# Reach-through field of a coplanar drift region: comments in seven problems

**Model and conventions.** The plane $y=0$ contains two thin, perfectly conducting half-planes: the gate at $x<0$ with potential $0$, and the drain at $x>L$ with potential $V>0$. Nothing depends on the third coordinate. Homogeneous, isotropic dielectrics with absolute permittivities $\epsilon_1$ and $\epsilon_2$ fill $y>0$ and $y<0$. The channel is a sheet of zero thickness in the gap $0<x<L$. With its electrons, at density $n_s$, it is neutral; without them a fixed charge $+qn_s$ per area remains, where $q$ is the elementary charge.

The potential $\phi$ is continuous. The field $\mathbf E=-\nabla\phi$ vanishes at infinity and grows no faster than (distance)$^{-1/2}$ at an electrode edge. The symbol $E(x)=-E_x(x,0)$ denotes the in-plane field counted positive towards the gate, so that

$$\int_0^L E(x)\,dx=V .$$

## Comment 1: where the sum $\epsilon_1+\epsilon_2$ comes from

**Problem.** The gap is fully depleted. Show that the two-dielectric problem reduces to the upper half-plane, with $E_y=s$ on the gap and $s=qn_s/(\epsilon_1+\epsilon_2)$.

**Solution.** Gauss's law at the sheet reads

$$\epsilon_1E_y(x,0^+)-\epsilon_2E_y(x,0^-)=qn_s .$$

This is one equation for two unknowns. The missing relation is a mirror symmetry, which holds although the permittivities differ.

Let $D(x,y)=\phi(x,y)-\phi(x,-y)$ for $y>0$. Both terms are harmonic, so $D$ is harmonic. Since $\phi$ is continuous, $D=0$ on the whole line $y=0$. Odd reflection therefore extends $D$ to a function harmonic in the entire plane. Its gradient vanishes at infinity, so by Liouville's theorem the gradient is zero everywhere, and $D=0$.

Hence $\phi(x,-y)=\phi(x,y)$, which gives $E_y(x,0^-)=-E_y(x,0^+)$. Gauss's law becomes

$$(\epsilon_1+\epsilon_2)\,E_y(x,0^+)=qn_s ,\qquad E_y(x,0^+)=s .$$

The permittivities enter the field through this sum. On the electrodes, where the potential is constant, the condition is $E_x=0$.

## Comment 2: why the numerator is linear in $x$

**Problem.** Find every field in the upper half-plane that meets $E_y=s$ on the gap and $E_x=0$ on the electrodes.

**Solution.** Put $z=x+iy$ and $F(z)=E_x-iE_y$. The equations $\nabla\cdot\mathbf E=0$ and $\nabla\times\mathbf E=0$ are the Cauchy–Riemann equations for $F$, so $F$ is analytic in $y>0$. The combination $F+is$ is real on the gap and imaginary on the electrodes.

A function with the same pattern is

$$w(z)=-i\sqrt z\,\sqrt{z-L},$$

with principal roots, continued to the real axis from above. Its boundary values are

- gap: $w=\sqrt{x(L-x)}$;
- drain: $w=-i\sqrt{x(x-L)}$;
- gate: $w=i\sqrt{|x|(L+|x|)}$.

The product $P=(F+is)\,w$ is thus real on all three parts of the axis. By the Schwarz reflection principle it extends to the whole plane, apart from the points $0$ and $L$. There $w$ vanishes as (distance)$^{1/2}$ and $F$ grows no faster than (distance)$^{-1/2}$, so $P$ stays bounded and the two singularities are removable.

At infinity $F\to0$ and $|w|$ grows as $|z|$. An entire function with at most linear growth is a linear polynomial, $P=p_1z+p_0$ with real coefficients. Since $1/w\to i/z$, the limit of $P/w$ is $ip_1$. It has to equal $is$, so $p_1=s$. Writing the remaining constant as $p_0=-sL/2-C$ gives

$$F(z)=\frac{s(z-L/2)-C}{w(z)}-is .$$

On the gap the real part yields

$$E(x)=\frac{C+s(L/2-x)}{\sqrt{x(L-x)}} .$$

One constant is left, and the voltage fixes it.

## Comment 3: why the charge drops out of the voltage integral

**Problem.** Determine $C$ and the potential along the gap.

**Solution.** Two derivatives are needed:

$$\frac{d}{dx}\,2\arcsin\sqrt{\frac xL}=\frac1{\sqrt{x(L-x)}},\qquad \frac{d}{dx}\sqrt{x(L-x)}=\frac{L/2-x}{\sqrt{x(L-x)}} .$$

Integration of $E$ from the gate gives

$$\phi(x)=C\left(2\arcsin\sqrt{\frac xL}\right)+s\sqrt{x(L-x)} .$$

The charge term vanishes at both ends. At $x=L$ the first term is $\pi C$, so $C=V/\pi$. The field and potential are

$$\boxed{E(x)=\frac{V/\pi+s(L/2-x)}{\sqrt{x(L-x)}}}\qquad \phi(x)=\frac{2}{\pi}V\arcsin\sqrt{\frac xL}+s\sqrt{x(L-x)} .$$

The charge raises the field in the gate half and lowers it in the drain half, with zero net voltage. At the midpoint its contribution is zero, and $E(L/2)=\frac{2}{\pi}\frac VL$.

## Comment 4: what decides that reach-through begins

**Problem.** At low voltage the electrons leave a strip $0<x<W$ with $W<L$. The remaining electrons are at rest and form an equipotential sheet at the drain potential. Find $W$, the electron density, and the voltage at which $W=L$.

**Solution.** The remaining channel and the drain metal together form one conductor at $x>W$. The boxed field therefore applies with $L$ replaced by $W$. A second condition is needed, because $W$ is unknown.

It comes from the electron density $n(x)$ at $W<x<L$. The net charge there is $q(n_s-n)$, and the argument of Comment 1 gives

$$E_y(x,0^+)=s\left(1-\frac n{n_s}\right).$$

The function $F$ of Comment 2, evaluated at $x>W$, gives $E_y=s-P(x)/\sqrt{x(x-W)}$. Comparison yields

$$\frac{n(x)}{n_s}=\frac{s(x-W/2)-V/\pi}{s\sqrt{x(x-W)}} .$$

Two cases are excluded:

- If $V/\pi>sW/2$, the density tends to $-\infty$ as $x\to W$ from the right. A density cannot be negative.
- If $V/\pi<sW/2$, the field $E$ tends to $-\infty$ as $x\to W$ from the left. The force on an electron then points towards the gate and pulls electrons into the strip, so the sheet is not at rest.

Equality remains:

$$W=\frac{2}{\pi}\frac Vs,\qquad E(x)=s\sqrt{\frac{W-x}{x}},\qquad n(x)=n_s\sqrt{1-\frac Wx} .$$

Field and electron density both go to zero at the depletion edge. The voltage provides a check. With $x=Wr^2$,

$$\int_0^W s\sqrt{\frac{W-x}{x}}\,dx=2sW\int_0^1\sqrt{1-r^2}\,dr=\frac{\pi sW}{2}=V .$$

The depleted strip reaches the drain when $W=L$:

$$\boxed{V_{RT}=\frac{\pi sL}{2}=\frac{\pi qn_sL}{2(\epsilon_1+\epsilon_2)}}$$

Above $V_{RT}$ the conductor edge at $x=L$ is metal, whose net charge may have either sign, so the first exclusion no longer applies. The numerator of $E$ is linear in $x$ and positive at both ends, hence positive in the whole gap. The gap stays depleted and the boxed field of Comment 3 holds for $V\ge V_{RT}$.

## Comment 5: what reach-through does to the two edges

**Problem.** Compare the strength of the edge singularities above $V_{RT}$ with that at the gate of a longer gap that is still partly filled with electrons at the same $V$ and $s$.

**Solution.** Insert $s=2V_{RT}/(\pi L)$ into the boxed field:

$$E(x)=\frac{V+V_{RT}(1-2x/L)}{\pi\sqrt{x(L-x)}} .$$

Near the gate $E\to K_G/\sqrt x$, and near the drain $E\to K_D/\sqrt{L-x}$, with

$$K_G=\frac{V+V_{RT}}{\pi\sqrt L},\qquad K_D=\frac{V-V_{RT}}{\pi\sqrt L} .$$

The drain singularity starts from zero at reach-through.

In the longer, partly filled gap, Comment 4 gives the gate coefficient

$$K_\infty=s\sqrt W=\sqrt{\frac{2sV}{\pi}}=\frac{2\sqrt{V\,V_{RT}}}{\pi\sqrt L},$$

where $V_{RT}$ still belongs to the short gap $L$. The difference is a square:

$$K_G-K_\infty=\frac{\left(\sqrt V-\sqrt{V_{RT}}\right)^2}{\pi\sqrt L}\ge0 .$$

At $V=V_{RT}$ the difference and its first derivative with respect to $V$ both vanish. The gate coefficient therefore passes through reach-through without a step and without a kink. Above it, the shorter gap has the larger gate coefficient.

## Comment 6: the lowest field in the gap

**Problem.** For $V>V_{RT}$ find the minimum of $E(x)$. Then find the part of the gap in which $E$ exceeds a chosen level $E_c$.

**Solution.** Let $h=L/2$, $u=x-h$ and $a=V/\pi$. Then

$$E=\frac{a-su}{\sqrt{h^2-u^2}},\qquad \frac{dE}{du}=\frac{au-sh^2}{(h^2-u^2)^{3/2}} .$$

The single stationary point is $u=sh^2/a$. It lies inside the gap because $a>sh$ above reach-through. Since $E\to+\infty$ at both ends, it is the minimum:

$$x_{min}=\frac L2+\frac{\pi}{4}\frac{sL^2}{V},\qquad E_{min}=\sqrt{\left(\frac{2}{\pi}\frac VL\right)^2-s^2}=\frac{2}{\pi L}\sqrt{V^2-V_{RT}^2} .$$

The minimum field is zero at $V_{RT}$ and lies in the drain half above it.

For the level $E_c$, both sides of $a-su=E_c\sqrt{h^2-u^2}$ are positive, so squaring adds no false root. The quadratic equation

$$(s^2+E_c^2)u^2-2asu+a^2-E_c^2h^2=0$$

has the solutions

$$x_{1,2}=\frac L2+\frac{as\mp E_c\sqrt{h^2(s^2+E_c^2)-a^2}}{s^2+E_c^2} .$$

The field exceeds $E_c$ in a gate strip $0<x<x_1$ and in a drain strip $x_2<x<L$. The root is real for $V$ up to

$$V_{all}=\frac{\pi L}{2}\sqrt{E_c^2+s^2},$$

where the two strips meet. Beyond $V_{all}$ the whole gap lies above the level.

## Comment 7: an AlGaN/GaN gap at high drain voltage

**Problem.** A gate–drain gap of 2000 nm on AlGaN/GaN carries 600 V between drain and gate. Decide whether it has reached through, and locate the regions of high field.

**Solution.** The barrier is taken as infinitely thin, and the gate as coplanar with the channel. The GaN half-space has its $c$ axis normal to the plane and is treated as isotropic, with the compiled static dielectric constant along $c$, 10.4 at 300 K (Ioffe Institute). Three parameters are assumed:

- electron density $n_s=$ 8 × 10¹² cm$^{-2}$;
- relative permittivity 7 of a passivation that fills the upper half-space;
- reference level $E_c=$ 3 × 10⁶ V/cm.

The results belong to this model.

*Reach-through.* The sheet field is $s=$ 8.32 × 10⁵ V/cm, so $V_{RT}=$ 261 V. The applied voltage is higher, and the gap is fully depleted. To keep a partly filled channel at this voltage, the gap would have to be longer than the strip width of Comment 4, $W=$ 4590 nm.

*Edges.* The ratio of the edge coefficients is $K_G/K_D=(V+V_{RT})/(V-V_{RT})=$ 2.54. Compared with the longer, partly filled gap, the gate coefficient is larger by 8.76 percent.

*Interior.* The remaining formulas of Comments 3 and 6 give:

| Quantity | Value |
|---|---|
| Midpoint field $E(L/2)$ | 1.91 × 10⁶ V/cm |
| Minimum field $E_{min}$ | 1.72 × 10⁶ V/cm |
| Position $x_{min}$ from the gate | 1440 nm |
| Width of the gate strip, $x_1$ | 403 nm |
| Width of the drain strip, $L-x_2$ | 75.1 nm |
| Voltage across the gate strip, $\phi(x_1)$ | 245 V |
| Voltage across the middle, $\phi(x_2)-\phi(x_1)$ | 313 V |
| Voltage across the drain strip, $V-\phi(x_2)$ | 42.8 V |
| Voltage $V_{all}$ at which the strips meet | 978 V |

The gate strip is wider than the drain strip and carries more voltage. The applied voltage is below $V_{all}$, so a middle region with $E<E_c$ exists. Field shaping that is to bring the whole model gap below $E_c$ must lower the field in both strips, because after reach-through the drain edge has its own singularity.

At 600 V the field rises steeply towards both electrodes and lies below $E_c$ only in the middle region, whereas at $V_{RT}$ it falls to zero at the drain, and at 150 V it already does so inside the gap. The curves show $E(x)$ for these three voltages with $L=$ 2000 nm, $n_s=$ 8 × 10¹² cm$^{-2}$ and relative permittivities 7 and 10.4 held fixed; the outermost 20 nm at each electrode are left out.

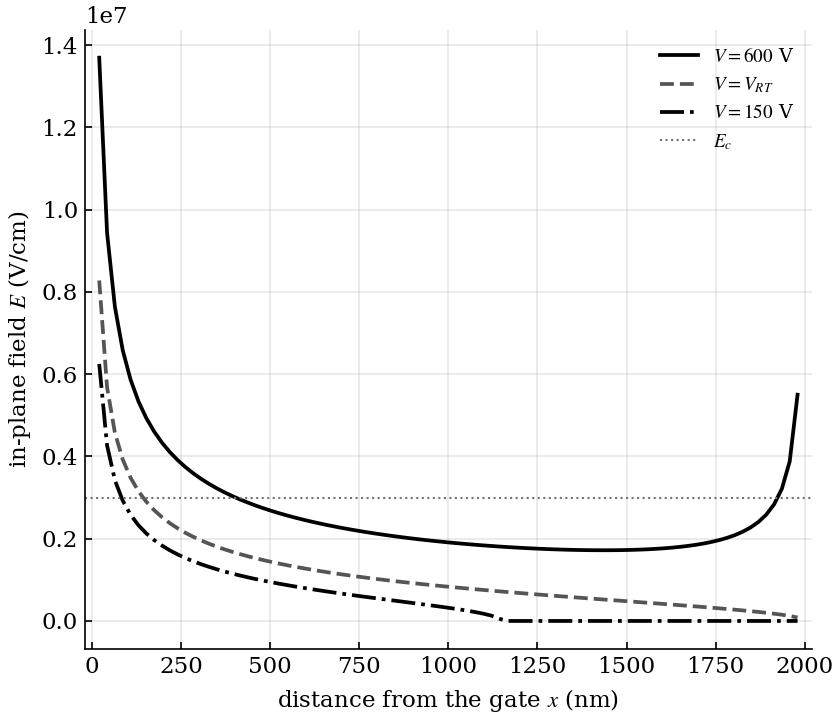

